# Residual aberration of a Rowland-circle echelle grating

## Statement

A reflection grating in a planar waveguide has its facet midpoints on a circle of radius $R$. The input and the output lie on the Rowland circle, which has diameter $R$ and touches the grating at its pole. The facet midpoints are equally spaced in the coordinate $w$ along the tangent at the pole. With $a$ and $b$ the angles of incidence and diffraction, the geometrical path from input to output by way of the facet at $w$ has no defocus term (order $w^2$) and no coma term (order $w^3$). Its error relative to the path by way of the pole is

$$
W(w)=\frac{w^4}{8R^3}\,\bigl(\sin a\tan a+\sin b\tan b\bigr)+O(w^5).
$$

The optical path error is $nW$ and the phase error is $2\pi nW/\lambda$, where $n$ is the effective index of the slab mode and $\lambda$ the vacuum wavelength.

The error also has a closed form. With the depth of the grating curve $u=R-\sqrt{R^2-w^2}$, the lengths $L_a=R\cos a-w\sin a$ and $L_b=R\cos b-w\sin b$, and the distances $\rho_a$ and $\rho_b$ from the facet to input and output,

$$
W(w)=u^2\left(\frac{\sin^2 a}{\rho_a+L_a}+\frac{\sin^2 b}{\rho_b+L_b}\right).
$$

## Premises and conventions

1. Light travels in a uniform slab as a single mode of effective index $n$, so a path of length $\ell$ adds the phase $k\ell$ with $k=2\pi n/\lambda$.
2. The pole $O$ is the origin. The $x$ axis is the grating normal and points to the centre of curvature $(R,0)$. The $w$ axis is the tangent.
3. The angles $a$ and $b$ are measured at the pole from the normal, positive towards positive $w$, and lie between $-\pi/2$ and $\pi/2$.
4. Each facet acts at its midpoint $P=(u,w)$, and all facets add the same reflection phase.
5. The midpoints lie at $w_j=jd$ with integer $j$, and the spacing obeys the grating equation of order $m$,
$$d(\sin a+\sin b)=\frac{m\lambda}{n}.$$
6. The aperture satisfies $|w|<R$, $L_a>0$ and $L_b>0$.

## Proof

### Distance from a point to a facet

Put the input $A$ at distance $r$ from the pole, so that $A=(r\cos a,\ r\sin a)$. Then

$$
\rho_a^2=(r\cos a-u)^2+(r\sin a-w)^2
=r^2-2ru\cos a-2rw\sin a+u^2+w^2 .
$$

The midpoint lies on the grating circle, $(R-u)^2+w^2=R^2$, which gives $u^2+w^2=2Ru$. Hence

$$
\rho_a^2=r^2-2rw\sin a+2u(R-r\cos a).
$$

### Why the Rowland circle removes two orders

Near the pole $u=w^2/(2R)+O(w^4)$. Inserting this and completing the square gives

$$
\rho_a^2=(r-w\sin a)^2+r\,q\,w^2+O(w^4),\qquad
q=\frac{\cos^2a}{r}-\frac{\cos a}{R}.
$$

The square root, expanded to third order, is

$$
\rho_a=r-w\sin a+\frac{q}{2}\,w^2+\frac{q\sin a}{2r}\,w^3+O(w^4).
$$

The second-order and third-order terms share the factor $q$. Both vanish when $r=R\cos a$. The point $A$ then has the coordinates $(R\cos^2a,\ R\cos a\sin a)$, and

$$
\left(R\cos^2a-\frac R2\right)^2+R^2\cos^2a\sin^2a=\frac{R^2}{4}.
$$

This is the circle of diameter $R$ that touches the grating at the pole. The same steps with $b$ in place of $a$ put the output at distance $R\cos b$ on the same circle.

### The distance on the Rowland circle

With $r=R\cos a$ the expression for $\rho_a^2$ becomes

$$
\rho_a^2=R^2\cos^2a-2Rw\sin a\cos a+2Ru\sin^2a .
$$

Replace $2Ru$ by $u^2+w^2$. The terms without $u$ form a perfect square:

$$
\rho_a^2=(R\cos a-w\sin a)^2+u^2\sin^2a=L_a^2+u^2\sin^2a .
$$

Since $\rho_a^2-L_a^2=(\rho_a-L_a)(\rho_a+L_a)$, and $\rho_a+L_a>0$,

$$
\rho_a=R\cos a-w\sin a+\frac{u^2\sin^2a}{\rho_a+L_a}.
$$

### The grating equation removes the linear term

Add the corresponding expression for the output. The total path is

$$
\rho_a+\rho_b=R(\cos a+\cos b)-w(\sin a+\sin b)+W(w),
$$

with $W$ in the closed form of the statement. The first term is the path by way of the pole. At $w_j=jd$ the second term equals $-jm\lambda/n$ by premise 5. This is a whole number of wavelengths in the slab and changes the phase by a multiple of $2\pi$. The phase error of facet $j$ is therefore $\varphi_j=kW(w_j)$.

### The leading term

From $u=w^2/(2R)+O(w^4)$ follows $u^2=w^4/(4R^2)+O(w^6)$. Because $\rho_a$ differs from $L_a$ by a term of order $w^4$,

$$
\frac{1}{\rho_a+L_a}=\frac{1}{2L_a}+O(w^4)
=\frac{1}{2R\cos a}\left(1+\frac{w}{R}\tan a+O(w^2)\right).
$$

Multiplication by $u^2\sin^2a$ and addition of the output part give

$$
W(w)=\frac{w^4}{8R^3}\bigl(\sin a\tan a+\sin b\tan b\bigr)
+\frac{w^5}{8R^4}\bigl(\sin a\tan^2a+\sin b\tan^2b\bigr)+O(w^6).
$$

The first term is the stated result. The second is odd in $w$, so it raises the error on one side of the pole and lowers it on the other when its bracket is nonzero. ∎

## Consequences

### Sign and bounds

Both parts of the closed form are nonnegative, so input and output aberrations cannot cancel. For $m\neq0$ the grating equation forbids $a=b=0$, and $W(w)>0$ at every $w\neq0$ in the aperture. Since $\rho_a\ge L_a$ and $\rho_b\ge L_b$,

$$
0\le W(w)\le\frac{u^2}{2}\left(\frac{\sin^2a}{L_a}+\frac{\sin^2b}{L_b}\right).
$$

### The role of the projected spacing

Suppose that the midpoints are instead equally spaced along the arc, at $s_j=jd$. Then $w=R\sin(s/R)=s-s^3/(6R^2)+O(s^5)$, and the linear term of the path becomes

$$
-w(\sin a+\sin b)=-s(\sin a+\sin b)+\frac{s^3}{6R^2}(\sin a+\sin b)+O(s^5).
$$

The grating equation removes the part linear in $s$. For $m\neq0$ a cubic error remains, so equal projected spacing is what keeps the grating free of coma.

### Other wavelength channels

At another wavelength $\lambda'$, with effective index $n'$, the same order leaves at the angle $b'$ given by $\sin b'=m\lambda'/(n'd)-\sin a$, provided that the right-hand side lies between $-1$ and $1$. An output at distance $R\cos b'$ from the pole again lies on the Rowland circle. The proof applies with $b'$ in place of $b$, within premise 6, so this channel is also free of defocus and coma.

### The best pair of angles

Let $p=\sin a$ and $f(p)=p^2/\sqrt{1-p^2}$, so that $f(p)=\sin a\tan a$. Two differentiations give

$$
f''(p)=\frac{2+p^2}{(1-p^2)^{5/2}}>0 .
$$

For a fixed sum $\sin a+\sin b$, which the grating equation sets through $m\lambda/(nd)$, convexity gives

$$
f(\sin a)+f(\sin b)\ge 2f\!\left(\frac{\sin a+\sin b}{2}\right).
$$

At fixed $R$ and $w$ the leading error is thus least for $a=b$, the Littrow arrangement.

### Dependence on the beam angle

Seen from $A$, the facet at $w$ is turned from the pole by an angle $\theta$ with

$$
\tan\theta=\frac{w\cos a-u\sin a}{R\cos a-u\cos a-w\sin a}.
$$

To first order $\theta=w/R$. The leading error can then be written as

$$
W=\frac{R\theta^4}{8}\bigl(\sin a\tan a+\sin b\tan b\bigr).
$$

At a fixed beam angle it grows in proportion to $R$. At a fixed aperture $w$ it falls as $1/R^3$.

### Aperture for a quarter-wave error

Let the aperture run from $-H$ to $H$. Setting the leading term at its edge equal to $\lambda/(4n)$ gives

$$
H_{1/4}=\left[\frac{2R^3\lambda}{n(\sin a\tan a+\sin b\tan b)}\right]^{1/4}.
$$

### Peak power at the output point

Let $N$ facets contribute equal amplitudes at the output point. The power there, relative to that for equal phases, is

$$
\eta=\left|\frac1N\sum_j e^{i\varphi_j}\right|^2
=\frac{1}{N^2}\sum_{j,l}\cos(\varphi_j-\varphi_l).
$$

From $\cos y\ge1-y^2/2$ follows

$$
\eta\ge1-\frac{1}{2N^2}\sum_{j,l}(\varphi_j-\varphi_l)^2=1-V,
$$

where $V$ is the mean of $\varphi_j^2$ minus the square of the mean of $\varphi_j$.

Now keep the leading error alone and let $\varphi_H$ be its phase at the edge. With $t=w/H$ the phase is $\varphi_Ht^4$. In the limit of many equally spaced facets the means become integrals over $t$, and

$$
V=\varphi_H^2\left[\int_0^1t^8\,dt-\left(\int_0^1t^4\,dt\right)^2\right]
=\varphi_H^2\left(\frac19-\frac1{25}\right)=\frac{16}{225}\,\varphi_H^2 .
$$

## Numerical illustration

Consider a model silicon slab echelle grating at a vacuum wavelength of 1550 nm, with an assumed effective index of 2.85. The design has $R=$ 2 mm, $a=$ 45°, $b=$ 40° and order $m=$ 30. Its midpoints carry the indexes $j=-M,\dots,M$ with $M=$ 20, which makes 41 facets of equal amplitude.

The grating equation gives the projected spacing $d=$ 12.1 µm, so the outermost midpoints lie at $H=Md=$ 242 µm. The angular factor $\sin a\tan a+\sin b\tan b$ is 1.25. The path errors at the edges follow from the leading formula and from the distances computed directly from the coordinates. The sums for $\eta$ and $V$ use the closed form of $W$:

| Quantity | Value |
|---|---|
| Leading path error at either edge | 66.5 nm |
| Path error from the distances, $w=+H$ | 75.5 nm |
| Path error from the distances, $w=-H$ | 60.2 nm |
| Leading phase error $\varphi_H$ | 0.768 rad |
| Quarter-wave half-aperture $H_{1/4}$ | 289 µm |
| Relative peak power $\eta$, summed over the facets | 0.9482 |
| Lower bound $1-V$ for the same facets | 0.9465 |
| $1-16\varphi_H^2/225$, leading error and many facets | 0.9580 |

The leading value lies between the two edge values, as the odd fifth-order term requires here. The half-aperture $H$ is smaller than $H_{1/4}$, so the leading error stays below a quarter of the wavelength in the slab. These values belong to the model with the assumed index.

The leading term is compared with the closed form of $W(w)$ across the grating, for $R=$ 2 mm, $a=$ 45° and $b=$ 40°, with the edge midpoints $\pm H$ and the quarter-wave level $\lambda/(4n)$ at $\lambda=$ 1550 nm and $n=$ 2.85 marked. Both curves are flat around the pole and rise steeply towards the edges, but the closed form lies above the symmetric leading term at positive $w$ and below it at negative $w$. At positive $w$ it therefore reaches the quarter-wave level closer to the pole than the leading term does.

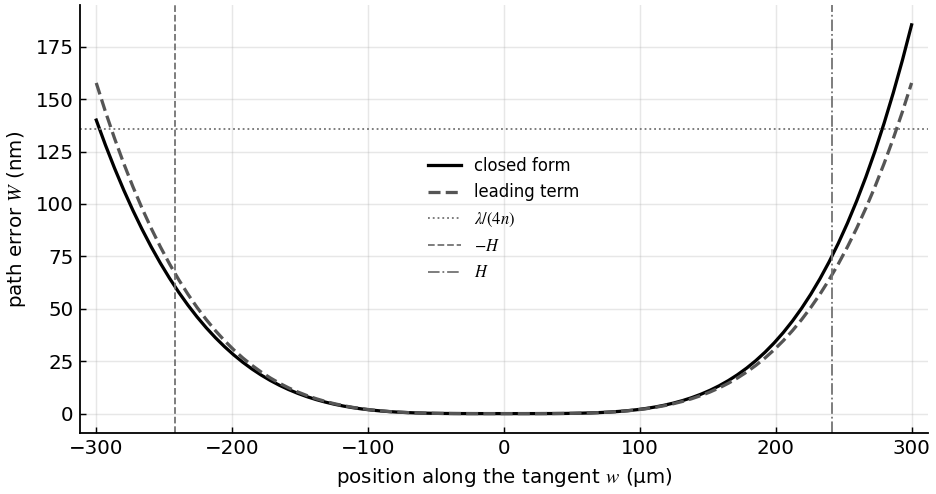

